Clogston–Chandrasekhar paramagnetic limit

Statement

A magnetic field acting on the electron spins lowers the energy of a normal metal and leaves that of a fully paired singlet state unchanged. Under the premises listed below, a superconductor at zero temperature turns normal in a first-order transition at the field Bₚ where the spin energy of the normal state equals the condensation energy:

χₙBₚ²/2 = N(0)Δ₀²/2,  with χₙ = g²μ_B²N(0)/2.  (1)

Here N(0) is the density of states at the Fermi level per unit volume and for one spin direction, Δ₀ is the gap at zero temperature and zero field, g is the electron g factor and μ_B is the Bohr magneton. SI units are used, and the normal-state spin susceptibility χₙ is defined by M = χₙB, with M the magnetization, so that μ₀χₙ is dimensionless. In terms of the gap or of the zero-field transition temperature T_c,

Bₚ = √2 Δ₀/(gμ_B) = √2 π e^(−γ) k_B T_c/(gμ_B),  (2)

where γ is Euler's constant. For g = 2 this gives χₙ = 2μ_B²N(0), μ_B Bₚ = Δ₀/√2 and Bₚ/T_c = 1.86 T/K.

At Bₚ the gap drops from Δ₀ to zero and the magnetization jumps from zero to χₙBₚ. The paired state remains a local minimum of the grand potential up to √2 Bₚ, and the normal state remains one down to Bₚ/√2.

Premises

(a) The electrons occupy orbitals n with spin-independent energies ξₙ, measured from a fixed chemical potential. The orbitals may include the effect of surfaces and nonmagnetic impurities. Each orbital n has a time-reversed partner n′ of the same energy. There is no spin–orbit coupling and no magnetic scattering.

(b) An attraction of strength V > 0 pairs the states n↑ and n′↓ in a spin singlet within the shell |ξ| < W, where the density of states has the constant value N(0). It is treated in BCS mean-field theory, and there is no other interaction.

(c) The gap parameter Δ is uniform in space and the same for all orbitals of the shell. It is chosen real and non-negative. The equilibrium state is the one of lowest grand potential in this class.

(d) The field B ≥ 0 in the sample equals the applied field and couples to the spins alone. It shifts the energies of ↑ and ↓ electrons by +h and −h, where h = gμ_B B/2 is the Zeeman energy.

(e) The coupling is weak: Δ, h and k_B T are small compared with W, and terms that vanish as their ratios to W go to zero are dropped.

(f) The temperature T is zero, except in step 6, where T_c is found.

Proof

1. Levels of one pair of states

Let a and b annihilate electrons in n↑ and n′↓. By (a) to (d), the mean-field Hamiltonian, measured from the chemical potential, consists of a constant Δ²/V per unit volume and, for each orbital in the shell, a term

K = (ξ + h)a†a + (ξ − h)b†b − Δ(a†b† + ba).

K acts on four states. The two singly occupied states are unaffected by the pairing term and have energies ξ + h and ξ − h. The empty and the doubly occupied state have diagonal energies 0 and 2ξ, since the Zeeman shifts of opposite spins cancel, and they are coupled by −Δ. Their eigenvalues ε obey ε(ε − 2ξ) − Δ² = 0. The four levels are therefore

ξ − E,  ξ + E,  ξ − h,  ξ + h,  with E = √(ξ² + Δ²).  (3)

The lowest is ξ − max(E, h). A pair of states with E > h is in the paired level, which carries no spin. One with E < h holds a single ↓ electron.

2. Grand potential

At T = 0 the grand potential per unit volume is the constant Δ²/V plus the sum of the lowest levels:

Ω(Δ, h) = Δ²/V + N(0) ∫ [ξ − max(E, h)] dξ,

with ξ running from −W to W. Orbitals outside the shell are empty or doubly occupied, because h < W, and add a term independent of Δ and h.

Take the normal state in zero field as reference and define f(Δ, h) = Ω(Δ, h) − Ω(0, 0). Write max(E, h) = E + max(h − E, 0). The integrand of the difference is even in ξ, so

f = Δ²/V − 2N(0) ∫ (E − ξ) dξ − 2N(0) ∫ max(h − E, 0) dξ,  (4)

where both integrals now run from 0 to W. Both are evaluated with the antiderivative

∫ E dξ = [ξE + Δ² arsinh(ξ/Δ)]/2.  (5)

3. Fully paired states and the condensation energy

For Δ ≥ h, E is nowhere below h and the last term of (4) vanishes. Equation (5) gives

f = Δ²/V − N(0)[W√(W² + Δ²) − W² + Δ² arsinh(W/Δ)].

By (e), W√(W² + Δ²) − W² tends to Δ²/2 and arsinh(W/Δ) may be replaced by ln(2W/Δ). Define Δ₀ by

1/[N(0)V] = ln(2W/Δ₀).  (6)

Eliminating V removes the cutoff as well:

f = N(0)Δ²[ln(Δ/Δ₀) − 1/2]  for Δ ≥ h.  (7)

The derivative is ∂f/∂Δ = 2N(0)Δ ln(Δ/Δ₀). For h < Δ₀ there is thus a minimum at Δ = Δ₀, which identifies Δ₀ as the gap. Its value is

fₛ = −N(0)Δ₀²/2.  (8)

Since fₛ does not depend on B, the magnetization M = −∂fₛ/∂B of this state is zero.

4. The normal state and partly polarized states

For Δ < h, the last integral in (4) receives contributions from ξ < s, where s = √(h² − Δ²). At ξ = s one has E = h, and arsinh(s/Δ) = ln[(h + s)/Δ]. By (5) the last term of (4) is

−N(0)[2hs − hs − Δ² arsinh(s/Δ)] = −N(0)hs + N(0)Δ² ln[(h + s)/Δ].

The first two terms of (4) still sum to the expression in (7). Adding them gives

f = N(0)Δ²[ln((h + s)/Δ₀) − 1/2] − N(0)hs  for Δ < h.  (9)

The normal state has Δ = 0 and s = h, so

fₙ = −N(0)h² = −χₙB²/2.  (10)

Inserting h = gμ_B B/2 gives χₙ = g²μ_B²N(0)/2, as stated in (1), and M = −∂fₙ/∂B = χₙB.

5. The lowest minimum and the order of the transition

It remains to show that no other value of Δ lies below both (8) and (10). Differentiate (9), using ∂s/∂Δ = −Δ/s and Δ² = (h + s)(h − s). The terms without a logarithm sum to N(0)Δ[−1 − (h − s)/s + h/s] = 0. Both ranges of Δ are then covered by

∂f/∂Δ = 2N(0)Δ ln(L/Δ₀),  (11)

with L = h + s for Δ < h and L = Δ for Δ ≥ h. As Δ grows from 0 to h, L falls from 2h to h, and beyond that it rises without bound. The slope of f has the sign of L − Δ₀, which leaves three cases.

• For h ≤ Δ₀/2, f falls until Δ = Δ₀ and then rises. The paired state is the single minimum.

• For Δ₀/2 < h < Δ₀, f rises, falls and rises again. There are minima at Δ = 0 and Δ = Δ₀. The maximum between them lies where h + s = Δ₀, that is, at Δ² = Δ₀(2h − Δ₀).

• For h ≥ Δ₀, f rises throughout. The normal state is the single minimum.

The equilibrium state is therefore either the paired state (8) or the normal state (10). Their difference is

fₛ − fₙ = N(0)(h² − Δ₀²/2).  (12)

It changes sign from negative to positive at hₚ = Δ₀/√2. This is condition (1), and B = 2h/(gμ_B) turns it into the first form of (2).

The value hₚ lies in the middle case, so two distinct minima exchange places. The gap jumps from Δ₀ to zero, and the first derivative M = −∂f/∂B of the equilibrium potential jumps from zero to χₙBₚ. The transition is thus of first order. The ends of the middle case, h = Δ₀/2 and h = Δ₀, correspond to the fields Bₚ/√2 and √2 Bₚ given in the statement.

Two minima of equal depth, separated by a barrier, appear at Bₚ in the figure, which shows f from (7) and (9) against Δ for five fields at T = 0, in units of the condensation energy |fₛ| = N(0)Δ₀²/2. The normal state at Δ = 0 sinks as the field grows, while the paired state at Δ = Δ₀ stays at fₛ. The barrier merges with the normal state at Bₚ/√2 and with the paired state at √2 Bₚ.

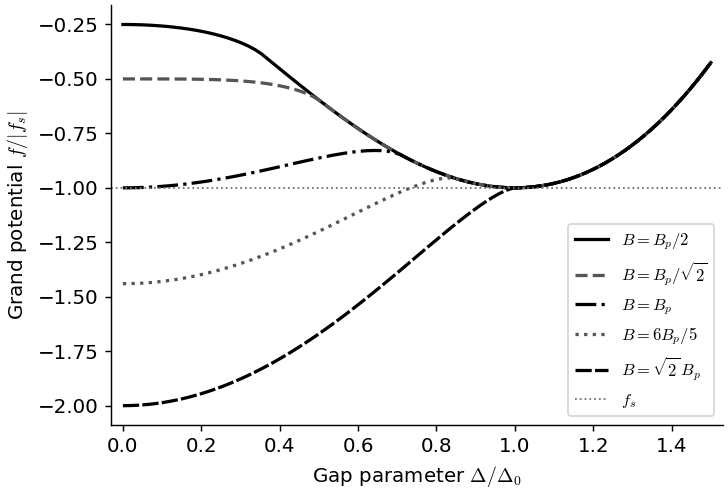

The impurity potential of (a) enters (12) through N(0) and Δ₀. At given Δ₀, nonmagnetic scattering consequently leaves Bₚ unchanged.

6. Relation to the transition temperature

At h = 0 and temperature T, the levels (3) have the partition function exp(−ξ/k_B T)[2 + 2 cosh(E/k_B T)]. The lowest level in Ω is accordingly replaced by ξ − k_B T ln[2 + 2 cosh(E/k_B T)]. Setting ∂Ω/∂Δ = 0 for Δ ≠ 0 gives the gap equation

1/[N(0)V] = ∫ tanh(E/2k_B T) dξ/E,

with ξ from 0 to W. The integrand decreases with both Δ and T, so the highest temperature with a solution, T_c, is reached as Δ → 0. Put x = ξ/(2k_B T_c) and X = W/(2k_B T_c), which is large by (e). Integration by parts turns the right side into ln X − ∫ ln x sech²x dx. The last integral, taken from 0 to ∞, has the standard value ln(π/4) − γ. Hence

1/[N(0)V] = ln[2e^γ W/(πk_B T_c)].

Comparison with (6) yields

Δ₀ = π e^(−γ) k_B T_c = 1.764 k_B T_c.  (13)

Substituting (13) into the first form of (2) gives the second and completes the proof.

Orbital energy of a film in a parallel field

For a film occupying |z| < d/2, premise (d) can be relaxed by adding a London energy to the paired state. Assume a local response with a field-independent penetration depth λ ≫ d, an unscreened field, no vortices, a gap that stays at Δ₀, and no orbital energy in the normal state.

A field along y has the vector potential A = Bz along x, and the London energy density is A²/(2μ₀λ²). A uniform phase gradient would add a constant to A and raise its mean square, so it is zero in equilibrium. The mean of z² over the thickness is d²/12, and fₛ therefore rises by B²d²/(24μ₀λ²). Equating the new fₛ with (10) gives (1 + η)χₙB²/2 = N(0)Δ₀²/2. The two energies now cross at

B* = Bₚ/√(1 + η),  with η = d²/(12μ₀χₙλ²).  (14)

The crossing field lies below Bₚ and approaches it as d → 0 at fixed λ.

Numerical illustration

Represent an ultrathin Be film in a parallel field by a model film that obeys the premises above. Its assumed parameters are T_c = 0.6 K, g = 2, W = 50 meV, N(0) = 5 × 10²¹ eV⁻¹ cm⁻³, d = 2 nm and λ = 3000 nm. The results belong to this model and are not measured properties of beryllium.

Equation (13) gives Δ₀ = 0.0912 meV. Then Δ₀/W = 0.0018, in keeping with (e), and (6) gives N(0)V = 0.143. The condensation energy is N(0)Δ₀²/2 = 3.33 J/m³. The dimensionless susceptibility is μ₀χₙ = 6.75 × 10⁻⁶, so the spin magnetization changes the internal field by less than one part in 10⁵, in keeping with (d).

By (2), the paramagnetic limit is

Bₚ = 1.114 T.

At this field the magnetization jumps by 5.98 A/m. The paired and the normal state are both local minima between 0.788 T and 1.58 T.

With the London energy included, (14) gives η = 0.0055 and B* = 1.111 T, which is 0.27 % below Bₚ. The spin energy thus sets the transition field of the model film to within 1 %.